# Second-order donor–acceptor energy of natural bond orbitals

I want the energy gained when a filled donor orbital mixes with an empty acceptor, and the charge that moves with it. For occupancy $n$, Fock element $F$ and gap $\Delta$, the results to be derived are

$$E^{(2)}=-\frac{nF^2}{\Delta},\qquad q^{(2)}=n\left(\frac{F}{\Delta}\right)^2,\qquad -E^{(2)}=q^{(2)}\Delta .$$

I first solve the two-level problem in closed form. The expansion then gives both the second-order formulas and their errors.

## 1. Premises and conventions

1. The donor orbital $d$ and the acceptor orbital $a$ are real and orthonormal: $\langle d|d\rangle=\langle a|a\rangle=1$ and $\langle d|a\rangle=0$.
2. The electrons move under a fixed, real, Hermitian one-electron operator $f$, the Fock operator. Their energy is $E=\mathrm{Tr}(Pf)$, where $P$ is the density operator summed over spin. "Fixed" means that $f$ does not change when $P$ changes. Section 8 works out what this premise removes.
3. Until Section 7, $f$ couples $d$ and $a$ to each other and to no other orbital.
4. Before mixing, $P_0=n|d\rangle\langle d|$ with $0<n\le 2$. After mixing, the same $n$ electrons occupy one normalised orbital $\varphi$ in the span of $d$ and $a$, so $P=n|\varphi\rangle\langle\varphi|$, and $\varphi$ has the lowest possible energy. For $n=2$ this is a spin pair. For fractional $n$ it is a premise that the occupancy follows the orbital unchanged.
5. The orbital energies are the diagonal elements $\varepsilon_d=\langle d|f|d\rangle$ and $\varepsilon_a=\langle a|f|a\rangle$. The gap is $\Delta=\varepsilon_a-\varepsilon_d>0$.
6. The coupling is $F=\langle d|f|a\rangle$. Replacing $a$ by $-a$ reverses its sign and leaves every density and energy unchanged, so I choose the sign of $a$ that makes $F>0$.

I write $\Delta E=E-E_0$ for the energy change, which is negative for a stabilisation, and $S=-\Delta E$ for the positive stabilisation. The transferred charge $q$ is counted in electrons arriving in $a$. If $d$ and $a$ belong to different molecules, the donor molecule acquires the electric charge $+qe$ and the acceptor molecule $-qe$, with $e$ the elementary charge. The expansion parameter is

$$x=\frac{F}{\Delta}.$$

## 2. The energy as a function of the mixing angle

In the basis $(d,a)$ the operator is the real symmetric matrix

$$f=\begin{pmatrix}\varepsilon_d & F\\ F&\varepsilon_a\end{pmatrix}.$$

The lowest expectation value of such a matrix is its lowest eigenvalue, and the eigenvector can be chosen real. I can therefore search among the real normalised orbitals

$$\varphi=\cos\theta\; d-\sin\theta\; a .$$

The minus sign makes the favourable angle positive when $F>0$. Inserting this orbital gives

$$\langle\varphi|f|\varphi\rangle=\varepsilon_d\cos^2\theta+\varepsilon_a\sin^2\theta-2F\sin\theta\cos\theta .$$

I replace $\cos^2\theta$ by $1-\sin^2\theta$, subtract $\varepsilon_d$ and multiply by $n$:

$$\Delta E(\theta)=n\left[\Delta\sin^2\theta-F\sin2\theta\right].\tag{1}$$

The first term is the cost of placing electrons in the higher orbital. The second is the gain from the coupling.

To find the minimum I use $\sin^2\theta=(1-\cos2\theta)/2$:

$$\Delta E(\theta)=\frac n2\left[\Delta-\left(\Delta\cos2\theta+2F\sin2\theta\right)\right].$$

The two trigonometric terms combine into one cosine. I define

$$W=\sqrt{\Delta^2+4F^2},\qquad \cos2\theta_0=\frac{\Delta}{W},\qquad \sin2\theta_0=\frac{2F}{W}.\tag{2}$$

These definitions are consistent because the squares of the two ratios add to 1. Both ratios are positive, so $0<2\theta_0<\pi/2$. The addition theorem for the cosine then gives

$$\Delta E(\theta)=\frac n2\left[\Delta-W\cos(2\theta-2\theta_0)\right].\tag{3}$$

The cosine cannot exceed 1 and reaches 1 at $\theta=\theta_0$. This is the global minimum, with

$$\Delta E=-\frac n2\,(W-\Delta),\qquad S=\frac n2\,(W-\Delta).\tag{4}$$

The maximum of (3), where the cosine is $-1$, gives the upper level. Per electron, the two levels lie at $(\Delta-W)/2$ and $(\Delta+W)/2$ above $\varepsilon_d$. Hence $W$ is the splitting of the mixed levels, just as $\Delta$ is the splitting of the unmixed ones.

## 3. The second-order energy

The difference $W-\Delta$ hides its dependence on $F$. Multiplying and dividing by $W+\Delta$ exposes it:

$$W-\Delta=\frac{W^2-\Delta^2}{W+\Delta}=\frac{4F^2}{W+\Delta}.$$

With the dimensionless splitting

$$r=\frac W\Delta=\sqrt{1+4x^2},$$

the stabilisation becomes

$$S=\frac{nF^2}{\Delta}\,\frac{2}{1+r}.\tag{5}$$

When $x\to0$ at fixed $\Delta$, $r\to1$ and the last factor tends to 1. The term quadratic in $F$ is therefore

$$E^{(2)}=-\frac{nF^2}{\Delta}.\tag{6}$$

For the next terms I expand the square root by the binomial series, which converges for $x<1/2$:

$$r=1+2x^2-2x^4+4x^6-\dots$$

Since $S=n\Delta(r-1)/2$, this gives

$$S=\frac{nF^2}{\Delta}\left(1-x^2+2x^4-\dots\right).\tag{7}$$

There is no term linear in $F$, because the reference density contains no element between $d$ and $a$. There is no cubic term either, because (4) depends on $F$ through $F^2$.

The same quadratic term follows from (1) at small angle. With $\sin^2\theta\to\theta^2$ and $\sin2\theta\to2\theta$, completing the square gives

$$\Delta E(\theta)\to n\left[\Delta\theta^2-2F\theta\right]=n\Delta\,(\theta-x)^2-\frac{nF^2}{\Delta}.$$

The minimum lies at $\theta=x$, so to first order the mixed orbital is $d-(F/\Delta)\,a$.

## 4. The transferred charge

The population of the acceptor is the diagonal element of $P$ in $a$:

$$q=\langle a|P|a\rangle=n\,|\langle a|\varphi\rangle|^2=n\sin^2\theta_0 .$$

The donor keeps $n\cos^2\theta_0=n-q$, so the electrons are conserved. From (2),

$$q=\frac n2\left(1-\cos2\theta_0\right)=\frac n2\left(1-\frac{\Delta}{W}\right)=\frac n2\,\frac{r-1}{r}.\tag{8}$$

I rewrite $r-1$ as $(r^2-1)/(r+1)=4x^2/(r+1)$:

$$q=n x^2\,\frac{2}{r(r+1)}.\tag{9}$$

The last factor tends to 1 as $x\to0$, so the leading term is

$$q^{(2)}=n x^2=n\left(\frac F\Delta\right)^2.\tag{10}$$

This population uses the orthonormality of $d$ and $a$. With a finite overlap, an overlap population would have to be divided between them.

## 5. Why the stabilisation is charge times gap

Equations (6) and (10) give at once

$$-E^{(2)}=\frac{nF^2}{\Delta}=n\left(\frac F\Delta\right)^2\Delta=q^{(2)}\Delta .\tag{11}$$

A closed relation stands behind this. Multiplying (8) by $W$ gives

$$qW=\frac n2\,(W-\Delta)=S.\tag{12}$$

For any coupling strength in the two-level problem, the stabilisation equals the transferred charge times the splitting of the *mixed* levels. The second-order statement follows because $W\to\Delta$ when $x\to0$.

The sign needs care, because moving $q$ electrons up by $\Delta$ costs energy. I separate the two terms of (1) at $\theta_0$:

- promotion: $n\Delta\sin^2\theta_0=+q\Delta$;
- coupling: $-nF\sin2\theta_0=-2nF^2/W$.

To second order the coupling term is $-2nF^2/\Delta=-2q^{(2)}\Delta$. The balance is then

$$E^{(2)}=+q^{(2)}\Delta-2q^{(2)}\Delta=-q^{(2)}\Delta .$$

The coupling gains twice what the promotion costs, and the net gain has the magnitude of the cost.

## 6. The errors of the second-order formulas

I measure each error relative to the two-level value. For the energy, (5) gives

$$\frac{-E^{(2)}}{S}-1=\frac{1+r}{2}-1=\frac{r-1}{2}=\frac{S}{n\Delta}.\tag{13}$$

The relative error of the second-order energy is thus the stabilisation per electron divided by the gap. It is positive, so second order overestimates the stabilisation. It is also bounded. From

$$(1+2x^2)^2=1+4x^2+4x^4>r^2$$

I get $r<1+2x^2$, and therefore

$$0<\frac{-E^{(2)}}{S}-1<x^2 .$$

For the charge, (9) gives

$$\frac{q^{(2)}}{q}-1=\frac{r(r+1)}{2}-1=\frac{(r-1)(r+2)}{2}.\tag{14}$$

With $r^2=1+4x^2$ and $r<1+2x^2$, the middle expression is smaller than $3x^2$. The expansion of $r$ shows that $3x^2$ is also its leading term.

A third comparison arises when the two-level charge $q$ is multiplied by the unmixed gap $\Delta$. From (12), $q\Delta/S=1/r$, which is smaller than 1.

| Approximate quantity | Compared with | Ratio | Leading relative error |
|---|---|---|---|
| $nF^2/\Delta$ | $S$ | $(1+r)/2$ | $+x^2$ |
| $nx^2$ | $q$ | $r(r+1)/2$ | $+3x^2$ |
| $q\Delta$ | $S$ | $1/r$ | $-2x^2$ |

All three errors are of order $(F/\Delta)^2$, with different coefficients. The leading error of the charge is three times that of the energy.

How quickly do the three approximations depart from the two-level values as the coupling grows? The plot shows the ratios of the table against $x=F/\Delta$, and they depend on neither $n$ nor $\Delta$ separately. At $x=1/2$ the second-order formulas overestimate the stabilisation by 21 % and the charge by 71 %, while $q\Delta$ falls short of the stabilisation by 29 %.

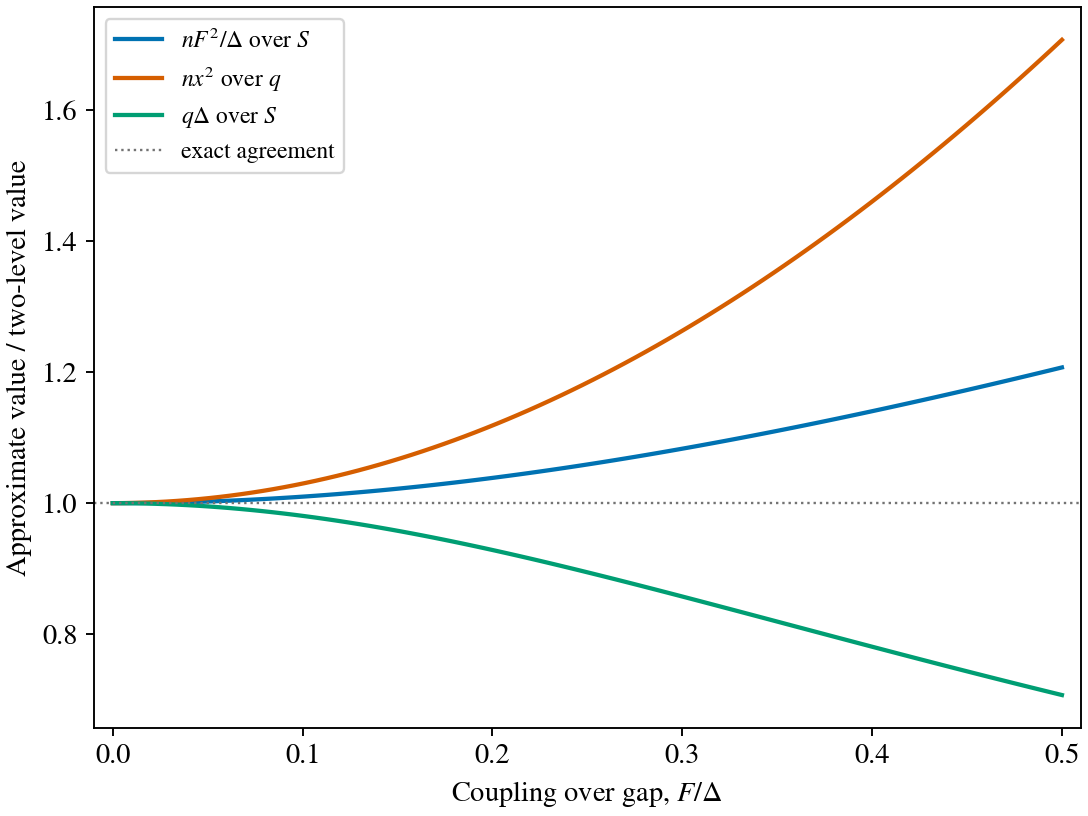

## 7. Several donors and acceptors

A molecule has many donors $d_i$ and acceptors $a_j$. I now drop premise 3 and assume instead that all orbitals are orthonormal, that all donors have the same occupancy $n$, and that $f$ is diagonal within the donor set and within the acceptor set. The couplings are $F_{ij}=\langle d_i|f|a_j\rangle$, and all gaps $\Delta_{ij}=\varepsilon_j-\varepsilon_i$ are positive.

I describe the mixed occupied space by the orbitals

$$\chi_i=d_i+\sum_jT_{ji}\,a_j .$$

Their overlap matrix is $1+T^{\mathsf T}T$. Let $A$ and $D$ be the diagonal matrices of donor and acceptor energies, and let $B$ be the matrix of the $F_{ij}$. The matrix of $f$ among the $\chi_i$ is $A+BT+T^{\mathsf T}B^{\mathsf T}+T^{\mathsf T}DT$. Because the occupancies are equal, the energy depends on the occupied space and not on the choice of orbitals within it:

$$E=n\,\mathrm{Tr}\left[(1+T^{\mathsf T}T)^{-1}\left(A+BT+T^{\mathsf T}B^{\mathsf T}+T^{\mathsf T}DT\right)\right].$$

At zero coupling the lowest occupied space has $T=0$. The positive gaps make it vary smoothly with the couplings, so $T$ begins at first order. I use $(1+T^{\mathsf T}T)^{-1}=1-T^{\mathsf T}T+\dots$ and keep terms up to second order:

$$\Delta E=n\sum_{ij}\left[2F_{ij}T_{ji}+\Delta_{ij}T_{ji}^2\right]+\dots$$

The contribution $-\varepsilon_iT_{ji}^2$ inside $\Delta_{ij}T_{ji}^2$ comes from the normalisation, and $+\varepsilon_jT_{ji}^2$ comes from $T^{\mathsf T}DT$. Each $T_{ji}$ appears in its own parabola, whose minimum is at $T_{ji}=-F_{ij}/\Delta_{ij}$. Hence

$$E^{(2)}=-n\sum_{ij}\frac{F_{ij}^2}{\Delta_{ij}},\qquad q_j^{(2)}=n\sum_i\left(\frac{F_{ij}}{\Delta_{ij}}\right)^2.\tag{15}$$

To second order the interactions add, and each donor–acceptor pair contributes the two-level result. This justifies assigning a separate energy to one lone pair and one antibond.

## 8. What the fixed operator leaves out

The premise of a fixed $f$ affects the meaning of $E^{(2)}$, so I test it on a closed-shell pair, $n=2$. Let $h$ contain the one-electron terms and the frozen field of all other electrons. In the notation $(pq|rs)$ for real repulsion integrals, with $p,q$ belonging to electron 1 and $r,s$ to electron 2, the pair energy is

$$E(\theta)=2\langle\varphi|h|\varphi\rangle+(\varphi\varphi|\varphi\varphi).$$

I define $\gamma=(dd|aa)$ and $\kappa=(da|da)$. The Fock elements built from the unmixed pair $d^2$ are

$$\varepsilon_d=h_{dd}+(dd|dd),\quad \varepsilon_a=h_{aa}+2\gamma-\kappa,\quad F=h_{da}+(dd|da).$$

With $\varphi=\cos\theta\,d-\sin\theta\,a$, the repulsion up to $\theta^2$ is

$$(\varphi\varphi|\varphi\varphi)=(1-2\theta^2)(dd|dd)-4\theta\,(dd|da)+\theta^2(2\gamma+4\kappa)+\dots$$

The one-electron part is $2h_{dd}+2\theta^2(h_{aa}-h_{dd})-4\theta h_{da}+\dots$ I add the two parts and eliminate the $h$ elements in favour of $\Delta$ and $F$. This leaves $\theta^2(2\gamma+4\kappa-4\gamma+2\kappa)$ beyond the fixed-operator terms:

$$E(\theta)-E(0)=2\left[(\Delta+3\kappa-\gamma)\theta^2-2F\theta\right]+\dots\tag{16}$$

For $\Delta+3\kappa-\gamma>0$, the quadratic energy of the self-consistent pair is $-2F^2/(\Delta+3\kappa-\gamma)$. The response of the field therefore enters at the same order as $E^{(2)}$ itself. Equation (6) is the second-order energy for a fixed Fock operator. It equals the second-order change of the pair's Hartree–Fock energy when $3\kappa=\gamma$.

## 9. Illustration: O lone pair to σ*(OH) in the water dimer

One water molecule points an O–H bond at the oxygen of the other. The donor $d$ is the lone pair on that oxygen, and the acceptor $a$ is the empty antibond σ*(OH) of the pointing bond. The molecule that accepts the hydrogen bond is thus the electron donor.

I treat this contact as a two-level model with a doubly occupied lone pair, $n=2$. The coupling $F$ = 2 eV and the gap $\Delta$ = 32 eV are assumed model parameters. They give

$$x=\frac F\Delta$$

with the value 0.0625. Equation (6) yields a stabilisation $nF^2/\Delta$ of 250.0 meV, so $E^{(2)}$ = −250.0 meV. Equation (10) yields a transfer of 0.007812 electrons from the lone pair to the antibond. Their product rule (11) returns 250.0 meV, the same stabilisation.

For the closed two-level result I need the mixed splitting $W$, which is 32.249 eV. The comparison is:

| Quantity | Second order | Two-level result | Relative error |
|---|---|---|---|
| Stabilisation (meV) | 250.0 | 249.0 | 0.389 % |
| Charge (electrons) | 0.007812 | 0.007722 | 1.17 % |

The estimates $x^2$ and $3x^2$ for these errors are 0.391 % and 1.17 %. Both errors lie below their estimates, as the bounds in Section 6 require. For this model of the hydrogen bond, the lone pair gives up 0.007722 electrons and the fixed-operator energy falls by 249.0 meV.